# Closed form of the Pulay coefficients and the minimal residual

## Question

A self-consistent tight-binding calculation treats a four-site model of a gate oxide, with one metal site M and three oxygen sites O1, O2 and O3. In iteration $i$ the vector $q_i$ of Mulliken populations (electrons per site) enters the Hamiltonian. The occupied eigenvectors return the populations $g(q_i)$. The residual is

$$F_i=g(q_i)-q_i .$$

Input and output hold the same number of electrons, so the components of each $F_i$ add up to zero. Three iterations have the prescribed residuals below, in thousandths of an electron. This unit applies to all residuals in the text, and its square to their scalar products.

| Site | $F_1$ | $F_2$ | $F_3$ |
|---|---|---|---|
| M | 8 | -3 | 1 |
| O1 | -4 | 4 | -2 |
| O2 | -3 | -2 | 2 |
| O3 | -1 | 1 | -1 |

For $m\ge 2$ linearly independent real residuals let $B_{ij}=F_i\cdot F_j$. Show that the minimum of $|\sum_i c_iF_i|^2$ under $\sum_i c_i=1$ is reached at

$$c_i=\frac{\sum_j (B^{-1})_{ij}}{\sum_{kl}(B^{-1})_{kl}},\qquad \min\Big|\sum_i c_iF_i\Big|^2=\frac{1}{\sum_{kl}(B^{-1})_{kl}} .$$

(a) Derive the result with a Lagrange multiplier and evaluate it for the table.

(b) Derive it again from an unconstrained least-squares problem in residual differences, and evaluate that problem for the table.

(c) State what each route assumes, and treat the case of a fourth residual.

**Notation.** The matrix $R=[F_1,\dots,F_m]$ has the residuals as columns, so $B=R^{\mathsf T}R$. The column $u$ has $m$ entries equal to 1. The constraint reads $u^{\mathsf T}c=1$, the mixed residual is $\bar F=Rc$, and its squared norm is $c^{\mathsf T}Bc$. The sum of all entries of $B^{-1}$ is $S=u^{\mathsf T}B^{-1}u$.

## Solution to (a): Lagrange multiplier

**Step 1: $B$ is invertible.** For $x\neq 0$, linear independence gives $Rx\neq 0$, hence $x^{\mathsf T}Bx=|Rx|^2>0$. The symmetric matrix $B$ is positive definite. Its inverse exists and is positive definite too, so $S>0$.

**Step 2: stationary point.** Take the Lagrangian with a factor one half,

$$L(c,\lambda)=\tfrac12\,c^{\mathsf T}Bc-\lambda\,(u^{\mathsf T}c-1).$$

Its derivatives with respect to $c$ and $\lambda$ vanish when

$$Bc=\lambda u,\qquad u^{\mathsf T}c=1 .$$

Together these equations form the bordered system

$$\begin{pmatrix}B&-u\\-u^{\mathsf T}&0\end{pmatrix}\begin{pmatrix}c\\ \lambda\end{pmatrix}=\begin{pmatrix}0\\-1\end{pmatrix}.$$

**Step 3: solution.** The first equation gives $c=\lambda B^{-1}u$. Inserted into the constraint, it gives $1=\lambda\,u^{\mathsf T}B^{-1}u=\lambda S$. Therefore

$$\lambda=\frac1S,\qquad c=\frac{B^{-1}u}{S}.$$

Row $i$ of $B^{-1}u$ is $\sum_j(B^{-1})_{ij}$, which is the stated coefficient formula.

**Step 4: value at the stationary point.** Multiplying $Bc=\lambda u$ from the left by $c^{\mathsf T}$ gives

$$|\bar F|^2=c^{\mathsf T}Bc=\lambda\,c^{\mathsf T}u=\lambda=\frac1S .$$

**Step 5: the stationary point is the minimum.** Any other admissible coefficient vector is $c+h$ with $h\neq0$ and $u^{\mathsf T}h=0$. For it

$$(c+h)^{\mathsf T}B(c+h)=\lambda+2h^{\mathsf T}Bc+h^{\mathsf T}Bh=\lambda+2\lambda\,h^{\mathsf T}u+|Rh|^2=\lambda+|Rh|^2 .$$

The last term is positive by Step 1. The minimum is therefore $1/S$, and its coefficients are unique.

**Sign and factor of the multiplier.** If the border is written with $+u$ and the right-hand side with $+1$, the system reads $Bc+\nu u=0$, $u^{\mathsf T}c=1$, and its last unknown is $\nu=-1/S$. The magnitude of the multiplier is the minimal squared norm in both forms. If the factor one half is dropped from $L$, stationarity reads $2Bc=\lambda' u$, and then $\lambda'=2/S$ is twice the minimal squared norm.

**Special case of two residuals.** For $m=2$ the formulas become

$$c_1=\frac{B_{22}-B_{12}}{B_{11}+B_{22}-2B_{12}},\qquad |\bar F|^2=\frac{B_{11}B_{22}-B_{12}^2}{B_{11}+B_{22}-2B_{12}} .$$

The denominator is $|F_1-F_2|^2>0$. Hence $c_1$ is negative when $B_{12}>B_{22}$: the constraint fixes the sum of the coefficients and leaves their signs free.

**Evaluation.** The scalar products of the tabulated residuals are

| $B_{ij}$ | $j=1$ | $j=2$ | $j=3$ |
|---|---|---|---|
| $i=1$ | 90 | -35 | 11 |
| $i=2$ | -35 | 30 | -16 |
| $i=3$ | 11 | -16 | 10 |

The determinant of $B$ is 400, which differs from zero, so the three residuals are linearly independent. The sum of the entries of the inverse is $S=$ 13.0. The coefficients are

- $c_1=$ 0.0859,
- $c_2=$ 0.385,
- $c_3=$ 0.529.

The minimal squared norm is $1/S=$ 0.0767, and the norm is 0.277. The shortest single residual is $F_3$, with norm 3.16. The mixture is shorter, as Step 5 requires: taking $F_3$ alone is the admissible choice $c=(0,0,1)^{\mathsf T}$, which differs from the minimiser.

The norm $|\bar F|$ is plotted against $c_3$ for two pairs of the tabulated residuals and for all three, always with coefficients that add up to 1. In the mixture of all three, $c_1$ and $c_2$ are chosen at each $c_3$ to make the norm smallest. Its curve nowhere lies above those of the pairs, and its lowest point is the minimum 0.277 at $c_3=$ 0.529.

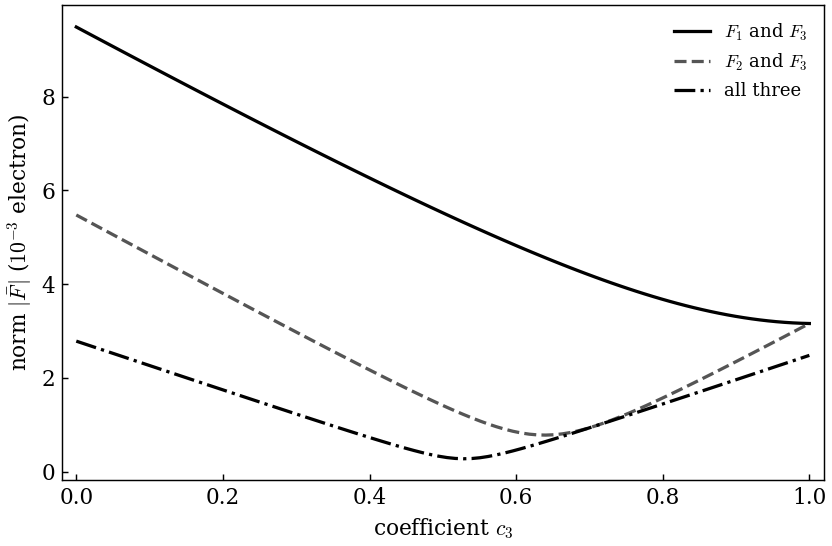

The mixed residual has these components:

| Site | $\bar F$ |
|---|---|
| M | 0.0613 |
| O1 | 0.138 |
| O2 | 0.0307 |
| O3 | −0.230 |

The sum of their squares reproduces $1/S$.

## Solution to (b): least squares in differences

This route removes the constraint before minimising and uses no multiplier.

**Step 1: eliminate one coefficient.** Put $c_m=1-\sum_{k<m}c_k$ and write $a_k=c_k$ for $k<m$. Then

$$\bar F=F_m+\sum_{k<m}a_k(F_k-F_m)=F_m+Da,$$

where $D$ has the $m-1$ columns $F_k-F_m$. Each real vector $a$ gives one admissible $c$, and each admissible $c$ gives one $a$. The constrained problem is thus the unconstrained problem of minimising $|F_m+Da|^2$.

**Step 2: the differences are independent.** If $Da=0$, then $\sum_{k<m}a_kF_k-(\sum_{k<m}a_k)F_m=0$. Linear independence of the residuals forces every $a_k$ to vanish. The matrix $G=D^{\mathsf T}D$ is therefore positive definite.

**Step 3: complete the square.** With $b=D^{\mathsf T}F_m$,

$$|F_m+Da|^2=B_{mm}+2b^{\mathsf T}a+a^{\mathsf T}Ga$$

$$=\big(B_{mm}-b^{\mathsf T}G^{-1}b\big)+(a+G^{-1}b)^{\mathsf T}G\,(a+G^{-1}b).$$

The last term is non-negative and vanishes for one vector, so

$$a=-G^{-1}b,\qquad s=\min|\bar F|^2=B_{mm}-b^{\mathsf T}G^{-1}b=B_{mm}+b^{\mathsf T}a .$$

**Step 4: return to the residuals.** Let $w$ be the column of $m-1$ ones and define the invertible matrix

$$T=\begin{pmatrix}I&0\\-w^{\mathsf T}&1\end{pmatrix}.$$

It has three properties that follow by multiplication:

- $RT=[D,\,F_m]$;
- $T\begin{pmatrix}a\\1\end{pmatrix}=\begin{pmatrix}a\\1-w^{\mathsf T}a\end{pmatrix}=c$;
- $T^{\mathsf T}u=e_m$, the unit vector with its 1 in the last place, because the first $m-1$ columns of $T$ sum to zero and the last sums to 1.

From the first property,

$$T^{\mathsf T}BT=(RT)^{\mathsf T}(RT)=\begin{pmatrix}G&b\\b^{\mathsf T}&B_{mm}\end{pmatrix}.$$

Apply this matrix to the minimising vector. The upper block gives $Ga+b=0$, and the last row gives $b^{\mathsf T}a+B_{mm}=s$. Hence

$$T^{\mathsf T}BT\begin{pmatrix}a\\1\end{pmatrix}=s\,e_m .$$

The second and third properties turn this into $T^{\mathsf T}Bc=s\,T^{\mathsf T}u$. Since $T^{\mathsf T}$ is invertible,

$$Bc=s\,u .$$

**Step 5: closed form.** Linear independence makes $B$ invertible, so $c=s\,B^{-1}u$. The elimination in Step 1 guarantees $u^{\mathsf T}c=1$, which gives $sS=1$. Thus

$$s=\frac1S,\qquad c_i=\frac{\sum_j(B^{-1})_{ij}}{S},$$

in agreement with part (a).

**Differences of successive residuals.** Let $\Delta F_k=F_{k+1}-F_k$ for $k=1,\dots,m-1$, and write

$$\bar F=F_m-\sum_{k=1}^{m-1}\theta_k\,\Delta F_k .$$

Collecting the factors of each $F_i$ gives

$$c_1=\theta_1,\qquad c_i=\theta_i-\theta_{i-1}\ (1<i<m),\qquad c_m=1-\theta_{m-1}.$$

These coefficients add up to 1 for every $\theta$. Conversely, each admissible $c$ fixes $\theta_k=\sum_{i\le k}c_i$. The minimisation over $\theta$ is therefore the same problem in other variables. With the matrix $\Delta$ of columns $\Delta F_k$, the normal equations give

$$\theta=(\Delta^{\mathsf T}\Delta)^{-1}\Delta^{\mathsf T}F_m .$$

**Evaluation.** With $F_3$ as reference, the table gives

- $G_{11}=$ 78, $G_{12}=$ -20, $G_{22}=$ 72;
- $b_1=$ 1, $b_2=$ -26.

The solution is $a_1=$ 0.0859 and $a_2=$ 0.385, and the eliminated coefficient is $c_3=1-a_1-a_2=$ 0.529. The minimal squared norm is $s=B_{33}+b_1a_1+b_2a_2=$ 0.0767. In successive differences the same minimum has $\theta_1=$ 0.0859 and $\theta_2=$ 0.471, which are $c_1$ and $c_1+c_2$.

## Solution to (c): what each route assumes

**Both routes.** The residuals are real vectors, their length is the Euclidean norm over the sites, and the coefficients may have either sign. Neither derivation uses a property of the map $g$.

A further premise is needed before $\bar F$ can be read as the residual of the mixed populations $\bar q=\sum_ic_iq_i$. If $g(q)=Aq+d$ with a constant matrix $A$ and a constant vector $d$, then $\sum_ic_i=1$ gives

$$g(\bar q)-\bar q=\sum_ic_i(Aq_i+d-q_i)=\sum_ic_iF_i=\bar F .$$

The constraint is what lets the constant $d$ appear with weight 1. It also preserves the electron number, since every $q_i$ contains the same number of electrons.

**Route (a).** The closed form uses $B^{-1}$, so it assumes linearly independent residuals. For $n$ sites the residuals lie in the space of vectors with zero component sum, whose dimension is $n-1$. Independence therefore requires $m\le n-1$, which is $m\le3$ for the four-site model.

**Route (b).** Step 3 needs an invertible $G$, which means linearly independent differences. This is a weaker premise than independent residuals. The return to $B^{-1}$ in Step 5 again needs independent residuals.

If the differences are dependent, there is a $y\neq0$ with $Dy=0$. Replacing a minimising $a$ by $a+y$ leaves $\bar F$ unchanged, so the coefficients are then not unique.

**Independent differences with dependent residuals.** In this case there is a $z\neq0$ with $Rz=0$. Suppose that $u^{\mathsf T}z=0$. Then $Rz=\sum_{k<m}z_k(F_k-F_m)=0$, and independence of the differences would give $z=0$, a contradiction. So $u^{\mathsf T}z\neq0$, and

$$c=\frac{z}{u^{\mathsf T}z}$$

is admissible with $\bar F=0$. The minimum is zero although $B^{-1}$ does not exist.

The bordered system of part (a) still has a unique solution. Its homogeneous form reads $Bx=\mu u$, $u^{\mathsf T}x=0$. Multiplication by $x^{\mathsf T}$ gives $|Rx|^2=0$. With $u^{\mathsf T}x=0$ and independent differences this yields $x=0$, and then $\mu=0$. The solution of the full system is the vector $c$ above with $\lambda=0$.

**Fourth residual.** Let a fourth iteration of the model have the prescribed residual

| Site | $F_4$ |
|---|---|
| M | -2 |
| O1 | 1 |
| O2 | 0 |
| O3 | 1 |

Four residuals in a three-dimensional space are dependent, so the $4\times4$ matrix $B$ is singular and the closed form cannot be evaluated. The three differences from $F_4$ have a Gram determinant of 5776, which differs from zero, so they are independent. The bordered system gives

- $c_1=$ 0.105,
- $c_2=$ 0.237,
- $c_3=$ 0.395,
- $c_4=$ 0.263,

with $\lambda=0$ and $\bar F=0$. If $g$ also has the form $Aq+d$, the mixed populations $\bar q$ are self-consistent.